## First-order QED shifts of molecular and crystal constants

A correction to the electronic energy that depends on geometry can move the minimum of a potential curve and change its curvature and depth. To first order these changes follow from the correction and its first two derivatives at the uncorrected minimum, the correction at infinite separation, and the second and third derivatives of the uncorrected curve at its minimum.

### 1. Premises and the correction curve

Let the nuclei of a diatomic molecule be fixed at distance $R$. Let $H(R)$ be a relativistic electronic Hamiltonian without QED terms, including the nuclear repulsion. Its normalised, nondegenerate ground state is $\Psi_R$ and its energy is $U(R)$. Self-energy and vacuum polarisation are represented by a Hermitian effective operator $h(R)$ that does not depend on the energy. A bookkeeping parameter $\lambda$ is introduced through

$$H_\lambda(R)=H(R)+\lambda h(R),$$

where $\lambda=1$ is the physical case. The Hellmann–Feynman theorem gives the derivative of the eigenvalue at $\lambda=0$ as the expectation value of $h$. Hence

$$E_\lambda(R)=U(R)+\lambda W(R)+O(\lambda^2),\qquad W(R)=\langle\Psi_R|h(R)|\Psi_R\rangle .$$

The derivative $W'(R)$ is a total derivative: it includes the change of $\Psi_R$ with $R$ as well as that of $h(R)$.

The further premises are:

1. $U$ has a minimum at $R_e$, with $U'(R_e)=0$ and $k=U''(R_e)>0$. Its third derivative there is $f_3=U'''(R_e)$.
2. Near $R_e$, $U$ is three times and $W$ twice continuously differentiable.
3. $U$ and $W$ have finite limits $U(\infty)$ and $W(\infty)$.
4. The $O(\lambda^2)$ remainder stays of that order in its first two derivatives near $R_e$ and in its limit at infinity.

By premise 4 the remainder cannot contribute to any first-order result. It is therefore dropped, and the curve studied below is $E_\lambda=U+\lambda W$. The symbol $\delta$ denotes the first-order change, corrected minus uncorrected, evaluated at $\lambda=1$. Unless another argument is shown, $W$, $W'$ and $W''$ are taken at $R_e$.

### 2. Bond length

The corrected minimum $R(\lambda)$ satisfies

$$U'(R(\lambda))+\lambda W'(R(\lambda))=0,\qquad R(0)=R_e .$$

At $\lambda=0$ the derivative of the left side with respect to $R$ is $k$, which is nonzero. The implicit function theorem then supplies a continuously differentiable solution $R(\lambda)$ near $\lambda=0$. Differentiating the condition with respect to $\lambda$ and setting $\lambda=0$ gives

$$k\,\frac{dR}{d\lambda}\bigg|_0+W'(R_e)=0,$$

and therefore

$$\boxed{\delta R_e=-\frac{W'(R_e)}{k}}$$

The quantity $-W'$ is the force exerted by the correction. If $W$ falls with increasing $R$, this force is positive and the bond lengthens.

### 3. Harmonic frequency

The force constant of the corrected curve must be taken at the corrected minimum:

$$k(\lambda)=U''(R(\lambda))+\lambda W''(R(\lambda)).$$

The first term changes because the minimum moves, and the chain rule gives its derivative at $\lambda=0$ as $f_3\,\delta R_e$. The second term is zero at $\lambda=0$ and, since $W''$ is continuous, has the derivative $W''(R_e)$ there. Thus

$$\delta k=W''(R_e)+f_3\,\delta R_e .$$

The harmonic angular frequency is $\omega=\sqrt{k/\mu}$, where the reduced mass $\mu$ is held fixed. Differentiating $\ln\omega=\tfrac12\ln k-\tfrac12\ln\mu$ yields

$$\boxed{\frac{\delta\omega}{\omega}=\frac{W''(R_e)+f_3\,\delta R_e}{2k}}$$

The wavenumber $\tilde\nu=\omega/(2\pi c)$ has the same fractional change.

For a Morse curve, with $x=R-R_e$,

$$U=D_e\left(1-e^{-ax}\right)^2=D_e\left(1-2e^{-ax}+e^{-2ax}\right),\qquad a>0.$$

The second and third derivatives at $x=0$ are

$$k=D_e(-2a^2+4a^2)=2D_ea^2,\qquad f_3=D_e(2a^3-8a^3)=-6D_ea^3=-3ak .$$

Substituting $f_3$ and $\delta R_e$ gives

$$\frac{\delta\omega}{\omega}=\frac{W''(R_e)+3aW'(R_e)}{2k}.$$

The slope of the correction thus enters the frequency through the anharmonicity of the uncorrected curve.

### 4. Dissociation energy

Measured from the minimum to the separated atoms, the dissociation energy is

$$D(\lambda)=U(\infty)+\lambda W(\infty)-U(R(\lambda))-\lambda W(R(\lambda)).$$

Its derivative contains the product of $dR/d\lambda$ and $U'(R(\lambda))+\lambda W'(R(\lambda))$. This product vanishes by the condition for the minimum, which leaves

$$\frac{dD}{d\lambda}=W(\infty)-W(R(\lambda)).$$

At $\lambda=0$ this becomes

$$\boxed{\delta D_e=W(\infty)-W(R_e)}$$

The displacement of the minimum does not enter at first order. A second differentiation gives $d^2D/d\lambda^2=-W'(R_e)\,dR/d\lambda=W'(R_e)^2/k$ at $\lambda=0$. The displacement therefore adds $\lambda^2W'(R_e)^2/(2k)$ to the depth of the curve $U+\lambda W$.

All three boxed results are unchanged when a constant is added to $W$. A part of the QED energy that does not depend on $R$, however large, therefore cancels.

With the harmonic zero-point energy $\hbar\omega/2$, the dissociation energy from the lowest vibrational level is $D_0=D_e-\hbar\omega/2$. Its first-order change is

$$\delta D_0=\delta D_e-\frac{\hbar\,\delta\omega}{2}.$$

### 5. Cell volume

Consider a static cubic crystal with one atom per primitive cell at zero external pressure. The cubic structure is retained, so that the cell volume $V$ is the single structural variable. Let $U_c(V)$ and $W_c(V)$ be the uncorrected energy and the first-order QED energy, both per primitive cell, with the differentiability assumed in Section 1. The uncorrected equilibrium volume $V_0$ satisfies $U_c'(V_0)=0$.

The static pressure is $P=-U_c'(V)$, and the bulk modulus at equilibrium is

$$B=-V\frac{dP}{dV}\bigg|_{V_0}=V_0U_c''(V_0)>0 .$$

The corrected volume obeys $U_c'(V)+\lambda W_c'(V)=0$. This is the condition of Section 2 with $R$ replaced by $V$ and $k$ replaced by $U_c''(V_0)=B/V_0$. Hence $\delta V=-W_c'(V_0)V_0/B$, or

$$\boxed{\frac{\delta V}{V_0}=-\frac{W_c'(V_0)}{B}}$$

Here $W_c'$ is an energy per volume, and $-W_c'$ is the pressure exerted by the correction. Since $V$ is proportional to the cube of the lattice parameter $\ell$, the first-order change of the latter is $\delta\ell/\ell=\delta V/(3V_0)$.

### 6. A correction that decays exponentially

Take the Morse curve of Section 3 and the model correction

$$W(R)=W(\infty)+w\,e^{-b(R-R_e)},\qquad b>0 .$$

At $R_e$ its derivatives are $W'=-bw$ and $W''=b^2w$. With $k=2D_ea^2$ the general results become

$$\delta R_e=\frac{bw}{2D_ea^2},\qquad \delta D_e=-w,\qquad \frac{\delta\omega}{\omega}=\frac{b(b-3a)\,w}{4D_ea^2}.$$

For $w>0$ the bond becomes longer and the well shallower. The frequency falls if $b<3a$ and rises if $b>3a$. At $b=3a$ its first-order change vanishes although the bond length changes.

The case $b=a$ can be solved in closed form and checks all three expressions. Put $y=e^{-ax}$ and $\eta=w/(2D_e)$ with $0<\eta<1$, and omit the constant $W(\infty)$. Completing the square gives

$$D_e(1-y)^2+wy=D_e(1-\eta)^2\left(1-\frac{y}{1-\eta}\right)^2+D_e-D_e(1-\eta)^2 .$$

This is again a Morse curve with the same $a$. Its minimum lies at $x=-\ln(1-\eta)/a$, its depth is $D_e(1-\eta)^2$, and its force constant is $2D_ea^2(1-\eta)^2$. The frequency is therefore multiplied by $1-\eta$. To first order in $w$ the changes are $\delta R_e=w/(2D_ea)$, $\delta D_e=-w$ and $\delta\omega/\omega=-w/(2D_e)$, in agreement with the formulas above at $b=a$.

### 7. Numerical illustration: a model Au$_2$ molecule

The atomic mass is 196.97 amu, so that $\mu$ is half this value. All other parameters are assumed, and the results belong to the model. The Morse curve has the assumed values $D_e=$ 2.5 eV and $a=$ 1.6 Å$^{-1}$. The correction has the assumed values $w=$ 5 meV and $b=$ 1.2 Å$^{-1}$.

The force constant is $k=2D_ea^2=$ 205 N/m, and the harmonic wavenumber is 188 cm$^{-1}$. The table compares the first-order changes with those obtained by locating the minimum of $U+W$ numerically and evaluating the depth and curvature there.

| Quantity | First order | Full curve $U+W$ |
|---|---:|---:|
| $\delta R_e$ / pm | 0.04688 | 0.04690 |
| $\delta D_e$ / meV | −5.000 | −4.999 |
| $\delta\omega/\omega$ | −8.437 × 10⁻⁴ | −8.439 × 10⁻⁴ |

For each quantity the two values differ by less than 1/100 of the first-order value.

The fractional frequency change consists of 2.81 × 10⁻⁴ from $W''/(2k)$ and −0.00112 from $f_3\,\delta R_e/(2k)$. The displacement term is the larger in magnitude, so the frequency falls. The wavenumber changes by −0.159 cm$^{-1}$, and $\delta D_0$ is −4.990 meV.

The plot below shows the first-order fractional frequency change and its two terms as functions of $b$, with $D_e=$ 2.5 eV, $a=$ 1.6 Å$^{-1}$ and $w=$ 5 meV held fixed. The displacement term grows linearly in magnitude and the curvature term quadratically, so that they cancel at $b=3a=$ 4.8 Å$^{-1}$. Below this value the frequency falls, and above it the frequency rises.

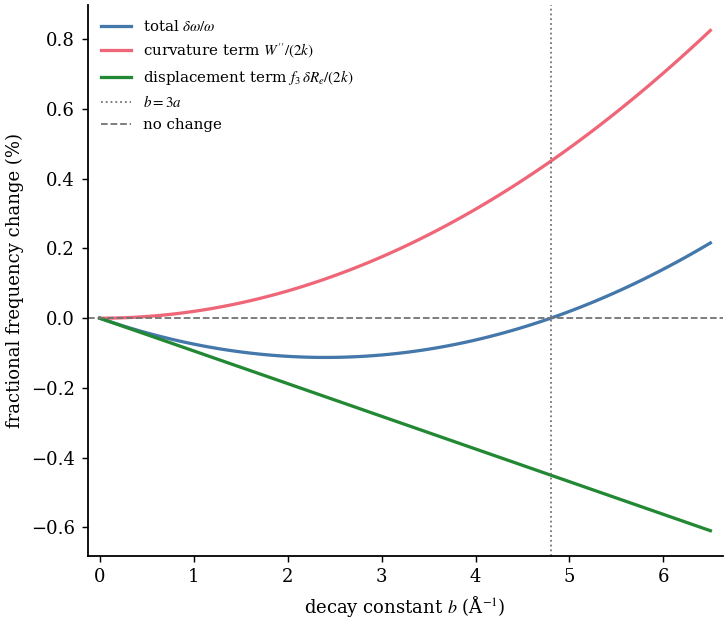

For the volume formula, take a model cubic crystal of the same element with assumed $V_0=$ 17 Å$^3$ and $B=$ 170 GPa. Let its correction be $W_c(V)=W_c(V_0)-g\ln(V/V_0)$ with assumed $g=$ 5 meV per atom. Then $W_c'(V_0)=-g/V_0$, and

$$\frac{\delta V}{V_0}=\frac{g}{BV_0}.$$

The fractional volume change is 2.77 × 10⁻⁴, and that of the lattice parameter is 9.24 × 10⁻⁵. In this model the correction expands the crystal.